Kohler's bound run backwards: spin channels in Fe with Cr

DATA
I made these readings for the exercise and rounded them as data are. They stand for Fe with Cr impurities; what I infer belongs to the two-channel model, not to the real alloy.

Pure Fe at 150 K: ρ₀ = 30.0 nΩ·m
Alloy 1: residual r₁ = 10.0 nΩ·m; total at 150 K R₁ = 44.3 nΩ·m
Alloy 2: residual r₂ = 50.0 nΩ·m; total at 150 K R₂ = 89.5 nΩ·m

I give each reading an independent error of zero mean and standard deviation s = 0.05 nΩ·m.

Wanted: the channel ratios α = ρ↓/ρ↑, α₀ for host scattering and αᵢ for Cr scattering.

Premises: ρ₀ comes from host scattering alone, rₖ from Cr scattering alone, and Rₖ from both. The collision operators add, P = P₀ + Pᵢ, and Pᵢ is proportional to the Cr content and independent of temperature. Scattering doesn't transfer current between channels. I label as ↓ the channel that carries more current when Cr alone scatters.

1. THE BOUND
Let P₀ and Pᵢ be symmetric and positive definite, with drive X and unit current ⟨Φ,X⟩ = 1. In matching units, ρ is the minimum of ⟨Φ,PΦ⟩, reached where PΦ = ρX. Let Φ₀ and Φᵢ be the minimisers for P₀ and Pᵢ alone, with minima ρ₀ and ρᵢ.

The minimum of a sum is at least the sum of the minima, so Δ = ρ − ρ₀ − ρᵢ ≥ 0.

For the upper side I try aΦ₀ + (1−a)Φᵢ. With d = Φᵢ − Φ₀ I have ⟨d,X⟩ = 0, so the cross terms ⟨d,P₀Φ₀⟩ and ⟨d,PᵢΦᵢ⟩ vanish. Writing βρ₀ = ⟨d,P₀d⟩ and γρᵢ = ⟨d,Pᵢd⟩,

Δ ≤ (1−a)²βρ₀ + a²γρᵢ.

For d ≠ 0 the right side is least at a = βρ₀/(βρ₀+γρᵢ), which gives

0 ≤ Δ ≤ βγρ₀ρᵢ/(βρ₀+γρᵢ).

2. TWO CHANNELS
Now Φ = (J↑, J↓), X = (1,1), and each P is diagonal with the channel resistivities as entries. Unit current leaves one free number, so for d ≠ 0 my trial family contains every allowed Φ. The upper bound is then an equality.

Let p = α/(1+α) be the ↑ share of the current, and q = pᵢ − p₀. Then d = q(1,−1), and

β = q²/[p₀(1−p₀)], γ = q²/[pᵢ(1−pᵢ)].

3. INVERSION
With b = 1/β, g = 1/γ and yₖ = rₖ/Δₖ, the equality is a straight line:

yₖ = g + K rₖ, K = b/ρ₀.

The readings give Δ₁ = 4.30 nΩ·m and Δ₂ = 9.50 nΩ·m. With L = r₂ − r₁,

K = (y₂−y₁)/L, b = ρ₀K = 2.20, g = y₁ − Kr₁ = 1.59,

so β = 0.454 and γ = 0.628.

The deviation Δ climbs quickly at small ρᵢ, then bends over towards the ceiling βρ₀ = 13.6 nΩ·m. The curve is the two-channel equality at 150 K, with ρ₀ = 30.0 nΩ·m and the β and γ just found held fixed. It passes through both alloys because their readings determine β and γ.

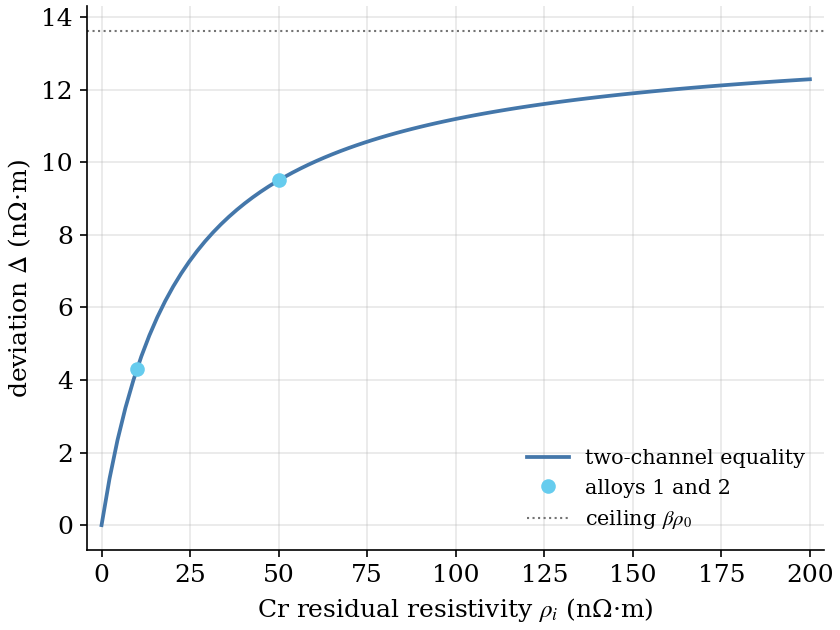

Subtracting pᵢ(1−pᵢ) = q²g from p₀(1−p₀) = q²b and dividing by q gives pᵢ + p₀ − 1 = q(b−g). Hence

p₀ = ½ + q(b−g−1)/2, pᵢ = ½ + q(b−g+1)/2,
q² = 1/[1 + 2b + 2g + (b−g)²].

Reversing q turns each α into 1/α, which swaps the arrows. Here b−g+1 > 0, so my labelling (pᵢ < ½) requires q < 0: q = −0.334, p₀ = 0.565, pᵢ = 0.231.

4. ERRORS
To first order, differentiating the shares gives

δp₀ = q³[(1+b+g)δb − 2b δg],
δpᵢ = q³[2g δb − (1+b+g)δg].

Since Δₖ = Rₖ − ρ₀ − rₖ, the line is displaced at point k by

eₖ = δyₖ − Kδrₖ = hₖδrₖ + wₖ(δρ₀ − δRₖ),
wₖ = yₖ/Δₖ, hₖ = (1+yₖ)/Δₖ − K.

Then δb = Kδρ₀ + ρ₀(e₂−e₁)/L and δg = (r₂e₁ − r₁e₂)/L. Each share therefore obeys δp = c δρ₀ + u₁e₁ + u₂e₂, with

for p₀:
c = q³(1+b+g)K
u₁ = −q³[(1+b+g)ρ₀ + 2br₂]/L
u₂ = q³[(1+b+g)ρ₀ + 2br₁]/L

for pᵢ:
c = 2q³gK
u₁ = −q³[2gρ₀ + (1+b+g)r₂]/L
u₂ = q³[2gρ₀ + (1+b+g)r₁]/L

ρ₀ enters both points, so its contributions add before squaring:

σ²(p) = s²[(c+u₁w₁+u₂w₂)² + u₁²(h₁²+w₁²) + u₂²(h₂²+w₂²)],
σ(α) = σ(p)/(1−p)².

RESULT
α₀ = 1.30 ± 0.09
αᵢ = 0.30 ± 0.03
(one standard deviation)

The readings r₁ and R₁ supply 78 % of the variance of α₀ and 80 % of that of αᵢ, so I would remeasure alloy 1 first.

Putting both ratios back into the parallel channels returns R₁ and R₂. Two unknowns fitted to two deviations make this a check of my algebra, not of the model.